Dear colleague,

In a single-component resist whose chains follow the most probable length distribution, two numbers fix how much of the polymer carries no photoacid generator: the mean chain length $n=1/(1-p)$, where $p$ is the probability that a chain continues past a given unit, and the probability $x$ that a unit carries a generator. I shall derive for you that the generator-free fractions by number and by weight are

$$q=\frac{(1-x)(1-p)}{1-p(1-x)},\qquad w=\frac{q^2}{1-x},$$

the second for units of equal mass. I then extend the weight fraction to unequal masses, find how the generators are shared among the remaining chains, and solve for the loading that meets a prescribed limit on either fraction.

## 1. Premises

By a single-component resist I mean a film of one polymer, with the generator covalently bound to some of its units. I treat a model of such a film before exposure, defined by five premises.

1. **Chains.** A chain is a linear sequence of $N\ge 1$ units, numbered from one end. A unit carries either one generator or none, and both kinds count towards $N$. End groups carry no generator and are assigned no mass.

2. **Lengths.** The number fraction of chains of length $N$ is the most probable distribution,
$$P_N=(1-p)\,p^{N-1},\qquad 0<p<1. \tag{1}$$
This is the distribution obtained when each unit, independently of the others, is followed by a further unit with probability $p$ and ends the chain with probability $1-p$. A chain of length $N$ then needs $N-1$ continuations and one stop.

3. **Loading.** Each unit carries a generator with probability $x$, where $0<x<1$. This probability is the same for every position and every chain length, and different units are independent. Thus $x$ is the mole fraction of generator-bearing units among all units.

4. **Sample.** The chains are independent draws from this ensemble. A fraction means the limit for a large number of chains, in which, by the law of large numbers, a sample average of a quantity with finite mean equals that mean.

5. **Masses.** All units have the same mass $m_0$. I lift this premise in Section 6.

I call a chain *free* if none of its units carries a generator, and *loaded* otherwise. The number fraction $q$ is the number of free chains divided by the number of all chains. The fraction $w$ is the number of units in free chains divided by the number of all units, which under premise 5 is also the weight fraction of free chains.

## 2. Counting by chains and counting by units

Two series carry the derivation. When the sum $1+t+\dots+t^{J-1}$ is multiplied by $1-t$, the intermediate terms cancel and leave $1-t^J$. For $0\le t<1$ the power $t^J$ tends to zero as $J$ grows, so

$$\sum_{N=1}^{\infty}t^{N-1}=\frac{1}{1-t}. \tag{2}$$

A power series may be differentiated term by term inside its radius of convergence. Writing the left side of (2) as $\sum_{N\ge0}t^N$ and differentiating gives

$$\sum_{N=1}^{\infty}N\,t^{N-1}=\frac{1}{(1-t)^2}. \tag{3}$$

With $t=p$, equation (2) shows that the $P_N$ add up to one, and equation (3) gives the number-average length,

$$n=\sum_{N=1}^{\infty}N P_N=\frac{1-p}{(1-p)^2}=\frac{1}{1-p}. \tag{4}$$

Hence $n>1$, and the two descriptions of the distribution are linked by $n(1-p)=1$ and $np=n-1$.

Now take a large sample of $M$ chains. It contains $Mn$ units, of which $MNP_N$ lie in chains of length $N$. The share of all units that belongs to chains of that length is therefore

$$W_N=\frac{NP_N}{n}=N(1-p)^2p^{N-1}. \tag{5}$$

By (3) these shares also add up to one. If you pick a chain at random, its length is distributed as $P_N$; if you pick a unit at random, the length of the chain that contains it is distributed as $W_N$. The fraction $q$ is an average over the first distribution, and $w$ is an average over the second.

## 3. The number fraction

A chain of length $N$ is free if each of its $N$ units lacks a generator. By premise 3 these are independent events, each of probability $1-x$, so the chain is free with probability $(1-x)^N$. Different lengths exclude one another, and the law of total probability gives

$$q=\sum_{N=1}^{\infty}P_N(1-x)^N=(1-p)(1-x)\sum_{N=1}^{\infty}\bigl[p(1-x)\bigr]^{N-1}.$$

In the second form I have taken one factor $1-x$ outside the sum, so that $p$ and $1-x$ appear with the same exponent. Define

$$u=p(1-x),$$

the probability that a chain continues and that the added unit lacks a generator. Since $0<u<1$, equation (2) applies with $t=u$, and the first result follows:

$$\boxed{\,q=\frac{(1-x)(1-p)}{1-p(1-x)}\,} \tag{6}$$

To express it through the mean length, multiply numerator and denominator by $n$. The numerator becomes $1-x$. The denominator becomes $n-(n-1)(1-x)$, for which I introduce the symbol

$$D=n(1-u)=1+(n-1)x. \tag{7}$$

The premises place $D$ between $1$ and $n$. The fractions of free and of loaded chains are then

$$q=\frac{1-x}{D},\qquad 1-q=\frac{nx}{D}, \tag{8}$$

where the second follows from $D-(1-x)=nx$.

You can check (8) at the edges of its range. As $x\to0$ it gives $q\to1$, since there are no generators to distribute. As $x\to1$ it gives $q\to0$, since every chain has at least one unit. As $n\to1$ it gives $q\to1-x$, the probability that a single unit lacks a generator. Between these edges,

$$\frac{\partial q}{\partial x}=-\frac{n}{D^2},\qquad \frac{\partial q}{\partial n}=-\frac{x(1-x)}{D^2}. \tag{9}$$

Both derivatives are negative, so raising the loading and lengthening the chains each lower the fraction of free chains.

## 4. The weight fraction

The probability that a chain of given length is free does not depend on how the chain was picked. To obtain $w$, I therefore average the same factor $(1-x)^N$ over the distribution (5):

$$w=\sum_{N=1}^{\infty}W_N(1-x)^N=(1-p)^2(1-x)\sum_{N=1}^{\infty}N\,u^{N-1}.$$

Equation (3) with $t=u$ evaluates the sum, giving

$$w=\frac{(1-p)^2(1-x)}{\bigl[1-p(1-x)\bigr]^2}.$$

The square of (6) is this same expression with one more factor $1-x$. That establishes the second result:

$$\boxed{\,w=\frac{q^2}{1-x}=\frac{1-x}{D^2}\,} \tag{10}$$

Since $w=q/D$ and $D>1$, the free chains make up a smaller part of the weight than of the number.

The reason lies in their lengths. By the definition of conditional probability, the fraction of the free chains that have length $N$ is

$$P_{N\mid\text{free}}=\frac{P_N(1-x)^N}{q}=(1-u)\,u^{N-1}. \tag{11}$$

This has the form (1) with $p$ replaced by $u$. The free chains thus follow a most probable distribution of their own, and by (4) and (7) their mean length is

$$n_0=\frac{1}{1-u}=\frac{n}{D}. \tag{12}$$

A sample of $M$ chains has $Mq$ free chains containing $Mqn_0$ units. Dividing by the total $Mn$ gives $w=qn_0/n=q/D$, in agreement with (10).

The mean length $n_1$ of the loaded chains follows from the balance of units, $n=qn_0+(1-q)n_1$. Because $qn_0=nw$, this gives $n_1=n(1-w)/(1-q)$. Using $D^2-1=(n-1)x(D+1)$, I find

$$1-w=\frac{D^2-1+x}{D^2}=\frac{x\bigl[(n-1)D+n\bigr]}{D^2}.$$

Dividing by $1-q=nx/D$ and multiplying by $n$ leaves

$$n_1=n-1+\frac{n}{D}=n+n_0-1. \tag{13}$$

As $1<n_0<n$, the free chains are shorter on average than the whole population and the loaded chains are longer, although premise 3 gives every unit the same chance of carrying a generator.

## 5. Why the weight fraction contains a square

A second derivation shows where the square in (10) comes from. Stand on the first unit of a chain and consider the stretch of units that follow it, which may be empty. By (1) this stretch contains $b\ge0$ units with probability $(1-p)p^b$. Let $s$ be the probability that it contains no generator.

There are two mutually exclusive ways for that to happen. Either the chain stops at once, with probability $1-p$, or it continues with a unit that lacks a generator, with probability $p(1-x)$, and the stretch beyond that unit contains no generator either. By the independence in premises 2 and 3, this last event again has probability $s$. Hence

$$s=(1-p)+p(1-x)\,s,\qquad\text{so that}\qquad s=\frac{1-p}{1-u}=\frac1D. \tag{14}$$

A chain is free when its first unit and the stretch after it both lack generators. This gives $q=(1-x)s$, which is (8).

Next stand on a unit picked at random from all the units of the sample, and let it have $a$ units before it and $b$ units after it. Each chain of length $a+b+1$ contains one unit in that position, and chains of other lengths contain none. Among the $Mn$ units of the sample there are therefore $MP_{a+b+1}$ such units, and the joint probability of $a$ and $b$ is

$$\frac{P_{a+b+1}}{n}=\bigl[(1-p)p^{a}\bigr]\bigl[(1-p)p^{b}\bigr]. \tag{15}$$

The probability factorises. The stretches on the two sides of the chosen unit are thus independent, and each has the length distribution that led to (14). The chosen unit belongs to a free chain when it lacks a generator itself and both stretches lack one too, so

$$w=(1-x)\,s^2. \tag{16}$$

Counting by chains starts from an end and tests one stretch, while counting by units tests two. Eliminating $s$ between $q=(1-x)s$ and (16) returns $w=q^2/(1-x)$.

## 6. Units of unequal mass

Now replace premise 5 by the following: a unit without a generator has mass $m_0$, and a unit with one has mass $rm_0$, with $r>0$. The results for $q$ and for the unit fraction $w$ stand, because their derivations counted chains and units without using masses.

Each unit has mean mass $m_0[(1-x)+rx]$, whatever the length of its chain. The mean mass of a chain is therefore $nm_0[1+(r-1)x]$. A free chain consists entirely of units of mass $m_0$, so the free chains in a sample of $M$ chains weigh $Mqn_0m_0=Mnwm_0$. Their share of the total mass is

$$w_m=\frac{w}{1+(r-1)x}=\frac{q^2}{(1-x)\bigl[1+(r-1)x\bigr]}. \tag{17}$$

This reduces to (10) at $r=1$, and it lies below $w$ when the generator-bearing unit is the heavier one.

If you specify the loading by mass, let $y$ be the mass fraction of generator-bearing units, each counted with its whole mass. The conversion in both directions is

$$y=\frac{rx}{1+(r-1)x},\qquad x=\frac{y}{r-(r-1)y}. \tag{18}$$

The first of these gives $1-y=(1-x)/[1+(r-1)x]$, and (17) takes the form $w_m=(1-y)/D^2$. The quantity $D$ in it is still to be computed from the mole fraction $x$.

## 7. How the generators are shared among the loaded chains

Let $Q_k$ be the number fraction of chains with $k$ generators, so that $Q_0=q$. By premise 3 the count on a chain of length $N$ is binomial, and by the binomial theorem the mean of $z^k$ on such a chain is $(1-x+xz)^N$. For $0\le z\le1$, averaging over lengths is the sum of Section 3 with $1-x$ replaced by $1-x+xz$:

$$G(z)=\sum_{k=0}^{\infty}Q_kz^k=\frac{(1-p)(1-x+xz)}{1-p(1-x+xz)}=\frac{1-x+xz}{D-(D-1)z}. \tag{19}$$

The last step multiplies numerator and denominator by $n$ and uses $(n-1)x=D-1$.

Put $\theta=(D-1)/D$, which lies between zero and one. By (2), the reciprocal of the denominator is $D^{-1}\sum_{j\ge0}\theta^jz^j$. For $k\ge1$ the coefficient of $z^k$ in (19) is then $D^{-1}[(1-x)\theta+x]\,\theta^{k-1}$. The bracket simplifies to

$$(1-x)\theta+x=\frac{x\bigl[(1-x)(n-1)+D\bigr]}{D}=\frac{nx}{D}=1-q,$$

so that

$$Q_k=(1-q)(1-\theta)\,\theta^{k-1},\qquad k\ge1. \tag{20}$$

Among the loaded chains the generator count therefore follows a most probable distribution, with mean $1/(1-\theta)=D$. This gives $D$ its meaning: it is the mean number of generators on a loaded chain. The mean over all chains is $(1-q)D=nx$, which agrees with $n$ units per chain, each loaded with probability $x$. Summing (20) from a given $k\ge1$ upwards shows that the fraction of chains with at least $k$ generators is $(1-q)\theta^{k-1}$.

## 8. The effect of the spread in length

For integer $n$, compare our polymer with one whose chains all have length $n$, keeping premises 1 and 3 to 5. Number and weight fractions coincide for that polymer, and both equal

$$q_{\mathrm{uni}}=(1-x)^n. \tag{21}$$

As a function of a real variable $N$, the exponential $(1-x)^N$ is strictly convex and lies above its tangent at $N=n$:

$$(1-x)^N\ge(1-x)^n\bigl[1+(N-n)\ln(1-x)\bigr],$$

with strict inequality for $N\ne n$. On averaging over $P_N$, the term in $N-n$ vanishes by (4), and therefore $q>q_{\mathrm{uni}}$. At fixed mean length and loading, the spread in length raises the number fraction of free chains.

To compare the weight fractions, I take the long-chain limit, $n\to\infty$ with the mean generator count $\lambda=nx$ held fixed. Then $x\to0$ and $D=1+\lambda-x\to1+\lambda$, so

$$q\to\frac{1}{1+\lambda},\qquad w\to\frac{1}{(1+\lambda)^2},\qquad q_{\mathrm{uni}}\to e^{-\lambda}. \tag{22}$$

The free fractions of the most probable distribution fall as powers of $1+\lambda$, whereas that of uniform chains falls exponentially. At finite $n$, the identity $(1-x)(1+\lambda)=D-x\lambda$ combined with (8) gives

$$q=\frac{1-x(1-q)}{1+\lambda}. \tag{23}$$

The number fraction thus lies below its long-chain form by the relative amount $x(1-q)$, which is less than $x$.

In the limit (22), the logarithm of $w/q_{\mathrm{uni}}$ is $f(\lambda)=\lambda-2\ln(1+\lambda)$. This function starts from $f(0)=0$ and has the derivative $(\lambda-1)/(\lambda+1)$. It falls until $\lambda=1$ and then rises without bound, so it has a single positive zero, at $\lambda_c$ = 2.51. For long chains, the spread in length lowers the free weight fraction when $\lambda<\lambda_c$ and raises it when $\lambda>\lambda_c$.

## 9. The loading that meets a prescribed limit

Suppose you want the free number fraction to be at most $q_*$, with $0<q_*<1$, at a given $n$. By (9), $q$ falls monotonically with $x$, so the least sufficient loading $x_q$ solves $q_*[1+(n-1)x]=1-x$. This equation is linear in $x$ and gives

$$x_q=\frac{1-q_*}{1+(n-1)q_*}. \tag{24}$$

For a limit $w_*$ on the weight fraction with equal unit masses, where $0<w_*<1$, note that the numerator of (10) falls and its denominator rises with $x$. Hence $w$ too falls monotonically from one to zero. Substituting $1-x=(n-D)/(n-1)$ into (10) at $w=w_*$ gives the quadratic

$$w_*(n-1)D^2+D-n=0.$$

The product of its roots is negative, so one root is positive. That root $D_*$, with its numerator rationalised, and the least sufficient loading $x_w$ are

$$D_*=\frac{2n}{1+\sqrt{1+4w_*n(n-1)}},\qquad x_w=\frac{D_*-1}{n-1}. \tag{25}$$

Because $w<q$ at every loading, equal limits $w_*=q_*$ give $x_w<x_q$.

## 10. Numerical illustration

Take a model electron-beam resist that obeys premises 1 to 5, with long chains of mean length $n$ = 200 and a loading $x$ = 0.01. The continuation probability is $p$ = 0.995, the mean number of generators per chain is $\lambda$ = 2, and (7) gives $D$ = 2.99. Equations (6) and (10) then yield

$q$ = 0.3311 and $w$ = 0.1107.

About a third of the chains, holding about a ninth of the weight, carry no generator. The two populations compare as follows.

| Quantity | Free chains | Loaded chains |
|---|---|---|
| Number fraction | 0.331 | 0.669 |
| Weight fraction | 0.111 | 0.889 |
| Mean length in units | 66.9 | 265.9 |
| Mean generators per chain | 0 | 2.99 |

By (20), the fractions of all chains with one, two and three generators are 0.224, 0.149 and 0.0991, and a fraction 0.197 has four or more. The first of these is smaller than $q$, and $Q_k$ falls with $k$, so zero is the most frequent generator count.

Uniform chains of the same mean length and loading would have a free fraction of 0.134, by (21). The number fraction $q$ is 2.47 times this value, while the weight fraction $w$ lies below it. The long-chain forms (22) give 0.3333 by number and 0.1111 by weight, and $q$ lies below the first by a relative 0.669 %, as (23) requires.

The comparison with uniform chains extends to other loadings in the figure, where I plot $q$, $w$ and $q_{\mathrm{uni}}$ from (8), (10) and (21) against $x$ at $n$ = 200, with the fractions on a logarithmic scale. The uniform chains give a nearly straight line, while $q$ and $w$ fall ever more slowly, and $q$ stays above $q_{\mathrm{uni}}$ throughout. The weight fraction starts below $q_{\mathrm{uni}}$ and crosses it close to the long-chain estimate $x=\lambda_c/n$ = 0.0126, beyond which the spread in length raises the free fraction by weight as well as by number.

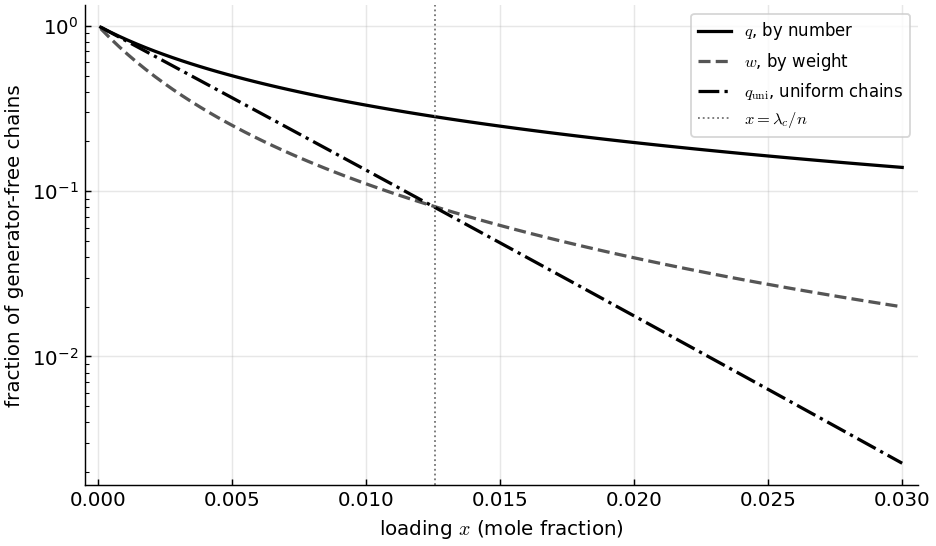

If each generator-bearing unit is given an assumed mass of $r$ = 3 times that of a plain unit, the same loading corresponds to a mass fraction $y$ = 0.0294. The number fraction $q$ is unchanged, and (17) lowers the free weight fraction to $w_m$ = 0.1086.

Finally, return to equal masses and set a limit of 0.05 on the free fraction at this mean length. To meet it by weight you need a loading of at least $x_w$ = 0.0173, which is 1.73 times the present one. To meet it by number you need at least $x_q$ = 0.0868, which is 8.68 times the present one.